## Problem: two pair levels and the RPA correlation energy

**Lecturer:** Take one wave vector $\mathbf q\neq0$ of an electron gas at zero temperature and replace its particle–hole continuum by two levels. All parameters are assumed values of this model. There are $n_1=$ 100 pair states, spin included, at excitation energy $\varepsilon_1=$ 2 eV, and $n_2=$ 200 at $\varepsilon_2=$ 4 eV. The wave vector $-\mathbf q$ has the same levels. Every pair couples to the density with unit amplitude, so the coupling is separable. The repulsive matrix element, normalisation volume included, is $v=$ 10 meV. Write $N=n_1+n_2$, treat the pairs as bosons, and find:

- (a) the mode energies;
- (b) the correlation energy per wave vector, from zero-point energies;
- (c) the same energy as a frequency integral;
- (d) its plasmon and continuum parts;
- (e) the threshold coupling for a plasmon when the $N$ pairs are spread over $0<\varepsilon<\varepsilon_2$ with the assumed density $D(\varepsilon)=6N\varepsilon(\varepsilon_2-\varepsilon)/\varepsilon_2^3$.

## The boson Hamiltonian

**Student:** I object already. A pair is made of fermions.

**Lecturer:** For $\mathbf k$ inside the Fermi sphere and $\mathbf k+\mathbf q$ outside, the operator $b^\dagger=c^\dagger_{\mathbf k+\mathbf q}c_{\mathbf k}$ obeys

$$[b,b^\dagger]=c^\dagger_{\mathbf k}c_{\mathbf k}-c^\dagger_{\mathbf k+\mathbf q}c_{\mathbf k+\mathbf q},$$

which gives 1 on the Fermi sea. Sawada's form of the random-phase approximation (RPA) takes three premises. Pair operators obey Bose commutators. The kinetic energy is a sum of terms $\varepsilon\,b^\dagger b$. The density is reduced to the terms that create or destroy a pair. Our results hold under these premises, with $v>0$.

Let $b^\dagger_{j,\mathbf q}$ be the normalised sum of the pair operators in level $j$. The other $n_j-1$ orthogonal combinations do not enter the density, which is

$$\rho_{\mathbf q}=\sum_j\sqrt{n_j}\,\big(b^\dagger_{j,\mathbf q}+b_{j,-\mathbf q}\big).$$

Up to a constant, $\mathbf q$ and $-\mathbf q$ together contribute the interaction $v\rho_{\mathbf q}\rho_{\mathbf q}^\dagger$.

**Student:** Then the two wave vectors are coupled. How can there be an energy per wave vector?

**Lecturer:** Substitute $b_{j,\pm\mathbf q}=(a_j\mp\mathrm i a_j')/\sqrt2$. Then $\rho_{\mathbf q}=(X+\mathrm iX')/\sqrt2$, with $X=\sum_j\sqrt{n_j}(a_j+a_j^\dagger)$ and likewise $X'$. The Hamiltonian separates into two identical copies, and we count one for each wave vector.

We measure energy from its expectation value in the Fermi sea, the boson vacuum, where $\langle X^2\rangle=N$. The ground-state energy of one copy is then the correlation energy $E_c(\mathbf q)$. That copy is

$$H=\sum_j\varepsilon_ja_j^\dagger a_j+\frac v2(X^2-N)=\sum_{jl}\Big[A_{jl}a_j^\dagger a_l+\tfrac12B_{jl}\big(a_j^\dagger a_l^\dagger+a_ja_l\big)\Big],\tag{1}$$

with $B_{jl}=v\sqrt{n_jn_l}$ and $A_{jl}=\varepsilon_j\delta_{jl}+B_{jl}$.

## (a) Mode energies

**Student:** Diagonalising $A$ won't remove the $a^\dagger a^\dagger$ terms.

**Lecturer:** So use oscillator variables $x_j=(a_j+a_j^\dagger)/\sqrt{2\varepsilon_j}$ and $p_j=\mathrm i\sqrt{\varepsilon_j/2}\,(a_j^\dagger-a_j)$, for which $[x_j,p_l]=\mathrm i\delta_{jl}$. Since $\varepsilon_ja_j^\dagger a_j=\tfrac12(p_j^2+\varepsilon_j^2x_j^2-\varepsilon_j)$, equation (1) becomes

$$H=\tfrac12\sum_jp_j^2+\tfrac12\sum_{jl}M_{jl}x_jx_l-\tfrac12\operatorname{Tr}A,\tag{2}$$

$$M_{jl}=\varepsilon_j^2\delta_{jl}+2v\sqrt{n_j\varepsilon_j\,n_l\varepsilon_l},\qquad \operatorname{Tr}A=\varepsilon_1+\varepsilon_2+vN.$$

For $v>0$ the matrix $M$ is positive definite. A rotation gives two independent oscillators whose squared quanta are its eigenvalues:

$$(\hbar\Omega_\pm)^2=\frac{M_{11}+M_{22}}2\pm\sqrt{\frac{(M_{22}-M_{11})^2}4+M_{12}^2}.$$

Our data give $M_{11}=$ 8 eV², $M_{22}=$ 32 eV² and $M_{12}=$ 8 eV². Hence $\hbar\Omega_-=$ 2.3617 eV and $\hbar\Omega_+=$ 5.8670 eV.

## (b) Zero-point form

**Student:** Both modes moved up. How can correlation lower the energy?

**Lecturer:** Through the constant in (2). Each oscillator contributes half a quantum, so

$$E_c(\mathbf q)=\tfrac12\Big[\sum_{m=\pm}\hbar\Omega_m-\operatorname{Tr}A\Big].\tag{3}$$

The modes sum to 8.2288 eV, whereas $\operatorname{Tr}A=$ 9.0000 eV. Thus $E_c(\mathbf q)=$ **-0.3856 eV**. An uncoupled combination would add $\varepsilon_j$ to both terms in the bracket and cancel.

## (c) Frequency integral

**Student:** The RPA is supposed to involve a response function. I see none.

**Lecturer:** It sits in the characteristic polynomial. The density response of the uncoupled pairs is

$$\chi_0(\Omega)=\sum_j\frac{2n_j\varepsilon_j}{(\hbar\Omega)^2-\varepsilon_j^2},$$

in eV⁻¹, with the sign convention that the static response is negative. Because $M$ is a diagonal matrix plus one of rank one, the matrix determinant lemma gives

$$1-v\chi_0(\Omega)=\frac{\det[(\hbar\Omega)^2-M]}{\prod_j[(\hbar\Omega)^2-\varepsilon_j^2]}=\frac{\prod_m[(\hbar\Omega)^2-(\hbar\Omega_m)^2]}{\prod_j[(\hbar\Omega)^2-\varepsilon_j^2]}.\tag{4}$$

The modes therefore solve $1=v\chi_0(\Omega)$.

Now put $\Omega=\mathrm i\xi$ and $y=\hbar\xi$. For positive energies $W$ and $\varepsilon$,

$$\int_0^\infty\frac{2\varepsilon\,dy}{y^2+\varepsilon^2}=\pi,\qquad\int_0^\infty\ln\frac{y^2+W^2}{y^2+\varepsilon^2}\,dy=\pi(W-\varepsilon).$$

The second follows by integrating the first over its parameter from $\varepsilon$ to $W$. By (4), the logarithm of $1-v\chi_0$ integrates to $\pi(\sum_m\hbar\Omega_m-\sum_j\varepsilon_j)$, while $v\chi_0$ integrates to $-\pi vN$. Their sum is $2\pi$ times (3). These steps hold for any number of levels, so restoring the label $\mathbf q$ and summing gives

$$E_c=\sum_{\mathbf q}\frac{\hbar}{2\pi}\int_0^\infty d\xi\,\Big\{\ln\big[1-v_q\chi_0(\mathbf q,\mathrm i\xi)\big]+v_q\chi_0(\mathbf q,\mathrm i\xi)\Big\}.\tag{5}$$

The braces are dimensionless and $\hbar\,d\xi$ is an energy. Numerical integration of our single term gives -0.3856 eV, in agreement with (b).

**Student:** With $v$ in millielectronvolts, why not stop at second order?

**Lecturer:** The expansion variable is $s=-v\chi_0(\mathrm i\xi)$, which reaches 2 at $\xi=0$. Replacing $\ln(1+s)-s$ by $-s^2/2$ gives

$$E^{(2)}=-\frac{v^2}2\sum_{jl}\frac{n_jn_l}{\varepsilon_j+\varepsilon_l},$$

or -0.7083 eV, which is 1.84 times the result (3). Since $-s^2/2<\ln(1+s)-s<0$ for $s>0$, we have $E^{(2)}<E_c(\mathbf q)<0$ for every $v>0$.

The correlation energy per wave vector is plotted against $v$, from (3) and in second order, with $n_1=$ 100 states at $\varepsilon_1=$ 2 eV and $n_2=$ 200 at $\varepsilon_2=$ 4 eV held fixed. The two curves agree at weak coupling, but the parabola $E^{(2)}$ falls ever further below the full result as $v$ grows. At our coupling of 10 meV it already lies 0.32 eV too low.

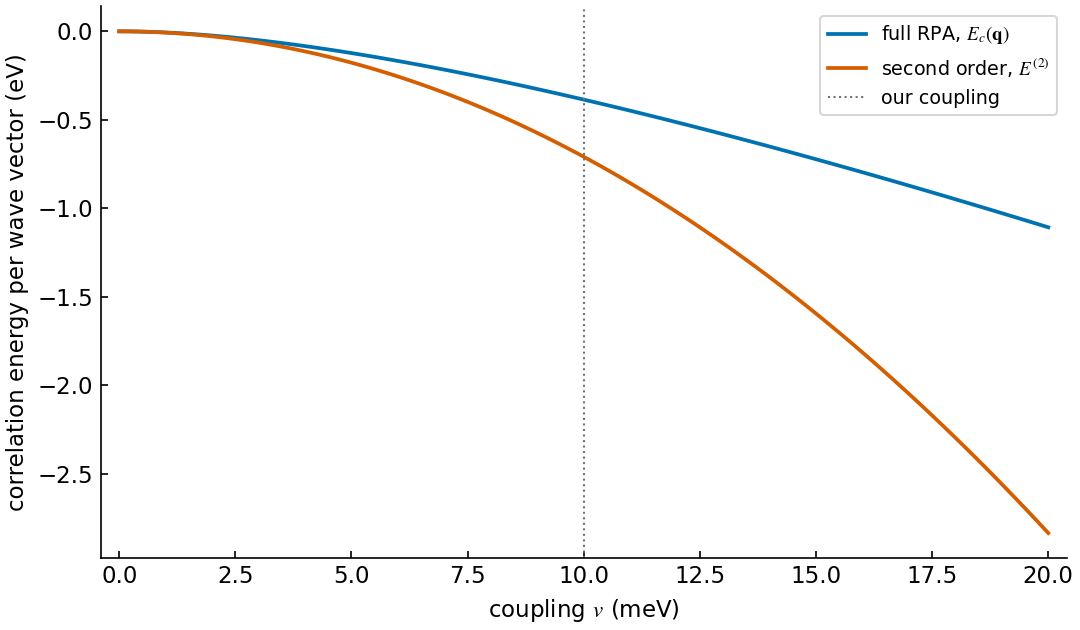

## (d) Plasmon and continuum

**Student:** You have two roots. What makes one of them a plasmon?

**Lecturer:** Between the levels, $\chi_0$ falls monotonically from $+\infty$ to $-\infty$, so one root stays trapped there whatever the coupling. Above $\varepsilon_2$ it falls from $+\infty$ to zero, giving one root outside the pair spectrum. That root is the plasmon: it obeys $(\hbar\Omega_+)^2\ge M_{22}$ and grows without bound with $v$.

For the trapped root define a phase shift $\delta$, positive for an upward displacement, by

$$\hbar\Omega_-=\varepsilon_1+\frac\delta\pi(\varepsilon_2-\varepsilon_1).$$

**Student:** Why call that a phase?

**Lecturer:** By (4), $1-v\chi_0$ is negative between $\varepsilon_1$ and $\hbar\Omega_-$, where we assign it the phase $\pi$, and positive in the rest of the gap. So $\delta$ is its phase averaged over the gap, here 0.568 rad. Equation (3) splits into

$$E_c(\mathbf q)=\frac{\hbar\Omega_+-\varepsilon_2}2+\frac{\delta}{2\pi}(\varepsilon_2-\varepsilon_1)-\frac{vN}2.$$

The plasmon supplies 0.9335 eV and the shifted continuum root 0.1809 eV. Subtracting $vN/2=$ 1.5000 eV leaves -0.3856 eV. With more levels, each gap holds one root and adds a term like the middle one.

## (e) Threshold

**Student:** Then your plasmon exists at any coupling. Where is the cutoff wave number $q_c$?

**Lecturer:** Two sharp levels have none, because $\chi_0$ diverges at the upper level. For the band $D(\varepsilon)$ the value at the upper edge is finite:

$$\chi_{\rm edge}=\int_0^{\varepsilon_2}\frac{2\varepsilon D(\varepsilon)\,d\varepsilon}{\varepsilon_2^2-\varepsilon^2}=\frac{12N}{\varepsilon_2^3}\int_0^{\varepsilon_2}\frac{\varepsilon^2\,d\varepsilon}{\varepsilon_2+\varepsilon}=\frac{6N(2\ln2-1)}{\varepsilon_2},$$

which is 174 eV⁻¹. Above the edge $\chi_0$ decreases monotonically to zero. There is thus one root above the band if $v\chi_{\rm edge}>1$, and none otherwise.

The threshold is $v_c=1/\chi_{\rm edge}=$ **5.75 meV**, which our coupling exceeds. If we assume that the band stays fixed while the coupling follows the Coulomb law $v_q\propto q^{-2}$, the plasmon exists below $q_c=q\sqrt{v/v_c}$, which is 1.32 times the wave number of our problem.